\section{Bent--linear correlation and residual orbital momentum in a solvable Renner--Teller model}

\subsection{Coupled bending equations}

Consider a symmetric molecule XH$_2$ whose H--H line defines the $z$ (or $a$) axis. The direction of this line and the H--H distance are held fixed. Relative to the H--H midpoint, X moves in the perpendicular plane with polar coordinates $(r,\phi)$ and reduced mass $\mu=m_{\rm H}m_{\rm X}/(m_{\rm H}+m_{\rm X}/2)$. Angular momenta are in units of $\hbar$.

The electronic space consists of two states $|\pm\Lambda\rangle$, $\Lambda\ge1$, independent of $r$ and $\phi$, with $L_z|\pm\Lambda\rangle=\pm\Lambda|\pm\Lambda\rangle$. Their phases are such that reflection in the plane $\phi=0$ exchanges them. The combinations
\begin{equation}
|A'\rangle,\ |A''\rangle=\frac{e^{-i\Lambda\phi}|\Lambda\rangle\pm e^{i\Lambda\phi}|-\Lambda\rangle}{\sqrt2}
\end{equation}
are even and odd, respectively, under reflection in the molecular plane. The electronic Hamiltonian commutes with this reflection and is therefore diagonal in them, with eigenvalues $V_1(r)$ and $V_2(r)$. We take $\Delta E(r)=V_2-V_1>0$. In this basis $L_z=\Lambda\sigma_x$, where $\sigma_x$ is the Pauli matrix.

The projection $N_z=L_z-i\partial_\phi$ is conserved and annihilates both basis states, so a state with $N_z=K$ has the form
\begin{equation}
\Psi=e^{iK\phi}\left[R_1(r)|A'\rangle+R_2(r)|A''\rangle\right].
\end{equation}
The nuclear kinetic energy is $T_r+A(r)(-i\partial_\phi)^2$, with
\begin{equation}
T_r=-\frac{\hbar^2}{2\mu}\frac1r\frac{d}{dr}r\frac{d}{dr},\qquad A(r)=\frac{\hbar^2}{2\mu r^2}.
\end{equation}
On the column $\mathbf R=(R_1,R_2)^T$ the operator $-i\partial_\phi$ acts as $K-\Lambda\sigma_x$. Squaring it gives
\begin{equation}
\label{eq:rt-coupled}
\begin{pmatrix}
T_r+V_1+A(K^2+\Lambda^2) & -2\Lambda KA\\
-2\Lambda KA & T_r+V_2+A(K^2+\Lambda^2)
\end{pmatrix}\mathbf R=E\,\mathbf R .
\end{equation}
For $K=0$ the two equations decouple, whatever the potentials. Reversing the sign of $K$ is equivalent to reversing that of $R_2$, so we take $K\ge0$.

At fixed $r$, the matrix without $T_r$ has the lower eigenvector $\mathbf u_-=(\cos\theta,\sin\theta)^T$ and the upper eigenvector $\mathbf u_+=(-\sin\theta,\cos\theta)^T$, where
\begin{equation}
\label{eq:rt-angle}
\tan2\theta=\eta(r)\equiv\frac{4\Lambda KA(r)}{\Delta E(r)},\qquad 0\le\theta<\frac{\pi}{4}.
\end{equation}
From here on, the upper sign of $\pm$ or $\mp$ refers to the lower branch. The vectors $\mathbf u_\mp$ carry the orbital momentum $\pm\Lambda\sin2\theta$. The bent limit is defined by two premises: the motion is confined near an equilibrium distance, over which region the variation of $\theta$ is neglected, and $\eta\ll1$ there. Then $\sin2\theta\simeq\eta$, and the general statement is
\begin{equation}
\label{eq:rt-general}
\langle L_z\rangle_\mp\simeq\pm\frac{4\Lambda^{2}KA}{\Delta E},
\end{equation}
with $A$ and the vertical gap $\Delta E$ taken at that distance.

\subsection{Two states and one bending mode in closed form}

Because $d\mathbf u_\mp/dr=\pm(d\theta/dr)\,\mathbf u_\pm$, the operator $T_r$ couples the two branches through derivatives of $\theta$. These vanish if $\Delta E(r)$ is proportional to $A(r)$. We therefore choose
\begin{equation}
\label{eq:rt-model}
V_i(r)=\tfrac12\mu\omega^2r^2+g_iA(r),\qquad g_2>g_1>0 ,
\end{equation}
and write $\bar g=(g_1+g_2)/2$ and $\delta=(g_2-g_1)/2$. Then $\Delta E/A=2\delta$ and $\eta=2\Lambda K/\delta$ at every $r$. The barriers are infinite at $r=0$, and the linear molecule is reached by letting both $g_i$ tend to zero.

With $x=r/r_0$ and $r_0=\sqrt{\hbar/\mu\omega}$, one has $A=\hbar\omega/2x^2$, and Eq.~\eqref{eq:rt-coupled} becomes
\begin{equation}
\left[-\frac1{2x}\frac{d}{dx}x\frac{d}{dx}+\frac{x^2}{2}+\frac{M}{2x^2}\right]\mathbf R=\frac{E}{\hbar\omega}\mathbf R,
\qquad
M=(K-\Lambda\sigma_x)^2+\begin{pmatrix}g_1&0\\0&g_2\end{pmatrix}.
\end{equation}
The constant matrix $M$ is positive definite. Its eigenvectors are $\mathbf u_\mp$, with eigenvalues
\begin{equation}
\label{eq:rt-s}
s_\mp^2=K^2+\Lambda^2+\bar g\mp\sqrt{\delta^2+4\Lambda^{2}K^2}.
\end{equation}
Each branch is thus a two-dimensional oscillator with $s_\mp>0$ in place of the vibrational angular momentum. We require $\mathbf R$ to be finite at the origin and substitute $\mathbf R=x^se^{-x^2/2}w(y)\,\mathbf u$ with $y=x^2$. This gives Laguerre's equation,
\begin{equation}
y\frac{d^2w}{dy^2}+(s+1-y)\frac{dw}{dy}+nw=0,\qquad n=\frac12\left(\frac{E}{\hbar\omega}-s-1\right).
\end{equation}
Normalizability with the measure $r\,dr$ requires $n=0,1,2,\dots$, so that
\begin{equation}
\label{eq:rt-levels}
E_{n\mp}=\hbar\omega\,(2n+s_\mp+1),\qquad
\mathbf R_{n\mp}\propto x^{s_\mp}e^{-x^2/2}L_n^{(s_\mp)}(x^2)\,\mathbf u_\mp .
\end{equation}
The radial function has $n$ nodes. It factors out of the expectation value of $L_z$, which is therefore independent of $n$:
\begin{equation}
\label{eq:rt-lz}
\langle L_z\rangle_\mp=\pm\frac{2\Lambda^{2}K}{\sqrt{\delta^2+4\Lambda^{2}K^2}}
=\pm\frac{4\Lambda^{2}KA}{\Delta E}\,\frac{1}{\sqrt{1+\eta^2}} .
\end{equation}

\subsection{Comparison with the general statement}

\paragraph{Decoupling.} For $K=0$, $\theta=0$ and the states are pure $A'$ or pure $A''$. They have $s_-^2=g_1+\Lambda^2$, $s_+^2=g_2+\Lambda^2$ and $\langle L_z\rangle=0$.

\paragraph{Bent limit.} The potential $V_1$ has its minimum $\hbar\omega\sqrt{g_1}$ at $r_e=r_0g_1^{1/4}$, where the harmonic frequency is $2\omega$, the rotational constant is $A_e=\hbar\omega/(2\sqrt{g_1})$ and the gap is $\Delta E_e=2\delta A_e$. Expanding Eq.~\eqref{eq:rt-s} for large $g_1$ at fixed $g_2/g_1$ and $K$ gives
\begin{equation}
\label{eq:rt-bent}
\begin{split}
E_{n-}={}&\hbar\omega\sqrt{g_1}+2\hbar\omega\left(n+\tfrac12\right)+A_e(K^2+\Lambda^2)\\
&-\frac{4\Lambda^{2}K^{2}A_e^2}{\Delta E_e}-\frac{A_e^3(K^2+\Lambda^2)^2}{(\hbar\omega)^2}+O\!\left(\hbar\omega\,g_1^{-5/2}\right).
\end{split}
\end{equation}
The first line describes a bent vibrator rotating about its $a$ axis and identifies $n$ with $v_{\rm bent}$. The second contains the second-order shift from the off-diagonal element of Eq.~\eqref{eq:rt-coupled} and the centrifugal distortion. The upper branch has the same first line with $g_2$ in place of $g_1$, also in $A_e$. By Eq.~\eqref{eq:rt-lz}, the general result \eqref{eq:rt-general} exceeds the model's $|\langle L_z\rangle|$ by the factor $\sqrt{1+\eta^2}$, a relative excess of at most $\eta^2/2$.

\paragraph{Linear limit.} As $g_1,g_2\to0$, Eq.~\eqref{eq:rt-s} gives $s_\mp\to|K\mp\Lambda|$. The levels become those of the degenerate bending oscillator, $E=\hbar\omega(v_{\rm linear}+1)$. The node count $n$ is unchanged along the way, so
\begin{equation}
\label{eq:rt-corr}
v_{\rm linear}=2v_{\rm bent}+|K\mp\Lambda| .
\end{equation}
In this model the lower branch correlates with $|K-\Lambda|$ and the upper with $K+\Lambda$. For $K>0$, Eq.~\eqref{eq:rt-lz} tends to $\pm\Lambda$: the orbital momentum is fully restored.

\paragraph{Spin--rotation constant.} For a doublet, add $A_{\rm so}L_zS_z$ with constant $A_{\rm so}$, and let $\Sigma=\pm\frac12$ be the eigenvalue of $S_z$. A level that is nondegenerate at given $K>0$ and $\Sigma$ shifts by $A_{\rm so}\Sigma\langle L_z\rangle$ to first order in $A_{\rm so}$. Writing this shift as $\epsilon_{aa}K\Sigma$ defines
\begin{equation}
\label{eq:rt-eps}
\epsilon_{aa}=\frac{A_{\rm so}\langle L_z\rangle_\mp}{K}
=\pm\frac{4\Lambda^{2}AA_{\rm so}}{\Delta E\sqrt{1+\eta^2}} .
\end{equation}
The two branches have opposite signs. For a $\Pi$ state ($\Lambda=1$) in the bent limit, $|\epsilon_{aa}|=4|A_{\rm so}|A/\Delta E$, independent of $K$.

\subsection{Numerical example}

Take the masses of CH$_2$, $m_{\rm X}=12$~amu and $m_{\rm H}=1.008$~amu, so that $\mu=1.726$~amu. We assume a singlet pair with $\Lambda=2$ and label its $A'$ and $A''$ components $\tilde a\,{}^1A_1$ and $\tilde b\,{}^1B_1$, with the convention that $B_1$ is odd under reflection in the molecular plane. Energies are divided by $hc$ and quoted as wavenumbers. We further assume $\hbar\omega=700$~cm$^{-1}$, $g_1=300$ and $g_2=900$. The results are those of the model, not of the molecule.

These parameters give $r_e=0.695$~\AA, $A_e=20.21$~cm$^{-1}$ and $\Delta E_e=12124.4$~cm$^{-1}$. In the $\tilde a$ state, the interval from $K=0$ to $K=1$ is $19.523$~cm$^{-1}$ from Eq.~\eqref{eq:rt-levels} and $19.517$~cm$^{-1}$ from the expansion \eqref{eq:rt-bent}.

Table~\ref{tab:rt} follows the $K=1$, $n=0$ levels toward linearity as both $g_i$ are multiplied by a factor $\lambda$. The relative excess of Eq.~\eqref{eq:rt-general} over Eq.~\eqref{eq:rt-lz} is $0.0089$\%, $0.88$\% and $66.7$\% in the first three rows. In the last row the $\tilde a$ level has become $v_{\rm linear}=1$ and the $\tilde b$ level $v_{\rm linear}=3$, as Eq.~\eqref{eq:rt-corr} requires.

The factor $\lambda$ varies continuously in the figure, which compares $\langle L_z\rangle_-$ from Eq.~\eqref{eq:rt-lz} with the general statement \eqref{eq:rt-general} for $\Lambda=2$, $K=1$, $g_1=300\,\lambda$ and $g_2=900\,\lambda$. On the bent side the two curves coincide and fall as $1/\lambda$. They separate around $\eta=1$, reached at $\lambda=0.013$: toward linearity the model's orbital momentum saturates at $\Lambda$, while the bent-limit expression grows without bound.

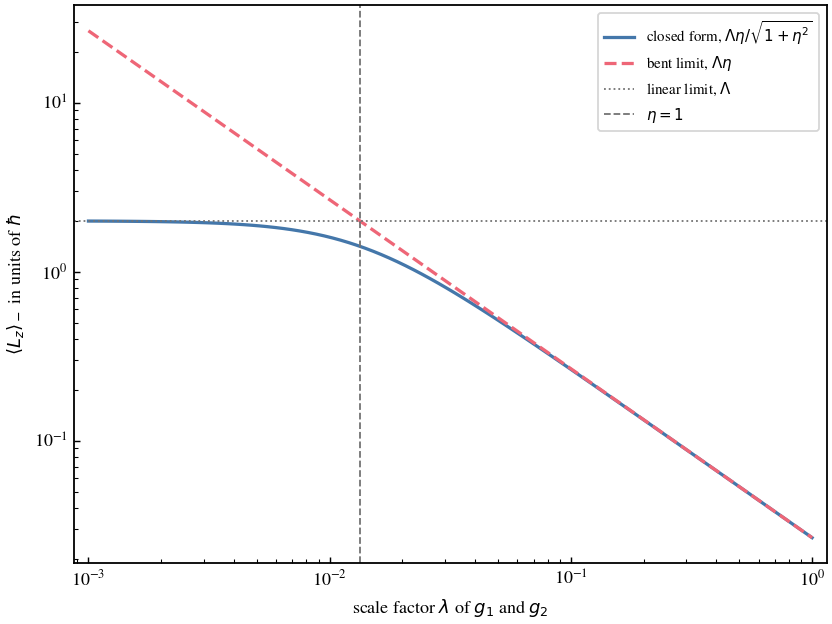

\begin{table}[h]
\centering
\caption{Model levels with $\Lambda=2$, $K=1$, $n=0$. Energies are in cm$^{-1}$, with the zero set by Eq.~\eqref{eq:rt-model}. The last two columns give $\langle L_z\rangle_-$.}
\label{tab:rt}
\begin{tabular}{ccccccc}
\hline
$\lambda$ & $s_-$ & $s_+$ & $E_{0-}$ & $E_{0+}$ & Eq.~\eqref{eq:rt-lz} & Eq.~\eqref{eq:rt-general}\\
\hline
1 & 17.463 & 30.084 & 12924.4 & 21758.6 & 0.02666 & 0.02667\\
0.1 & 5.894 & 9.760 & 4825.5 & 7532.3 & 0.26433 & 0.26667\\
0.01 & 2.449 & 4.000 & 2414.6 & 3500.0 & 1.60000 & 2.66667\\
$\to0$ & 1.000 & 3.000 & 1400.0 & 2800.0 & 2 & $\to\infty$\\
\hline
\end{tabular}
\end{table}

The singlet pair has no spin term. For a $^2\Pi$ model with the same potentials and an assumed $A_{\rm so}=50$~cm$^{-1}$, Eq.~\eqref{eq:rt-eps} gives the lowest $K=1$ level $\epsilon_{aa}=0.3333$~cm$^{-1}$ at $\lambda=1$, against the bent-limit value $0.3333$~cm$^{-1}$. At $\lambda=0.01$, where $\eta=0.667$, the two values are $27.7$ and $33.3$~cm$^{-1}$.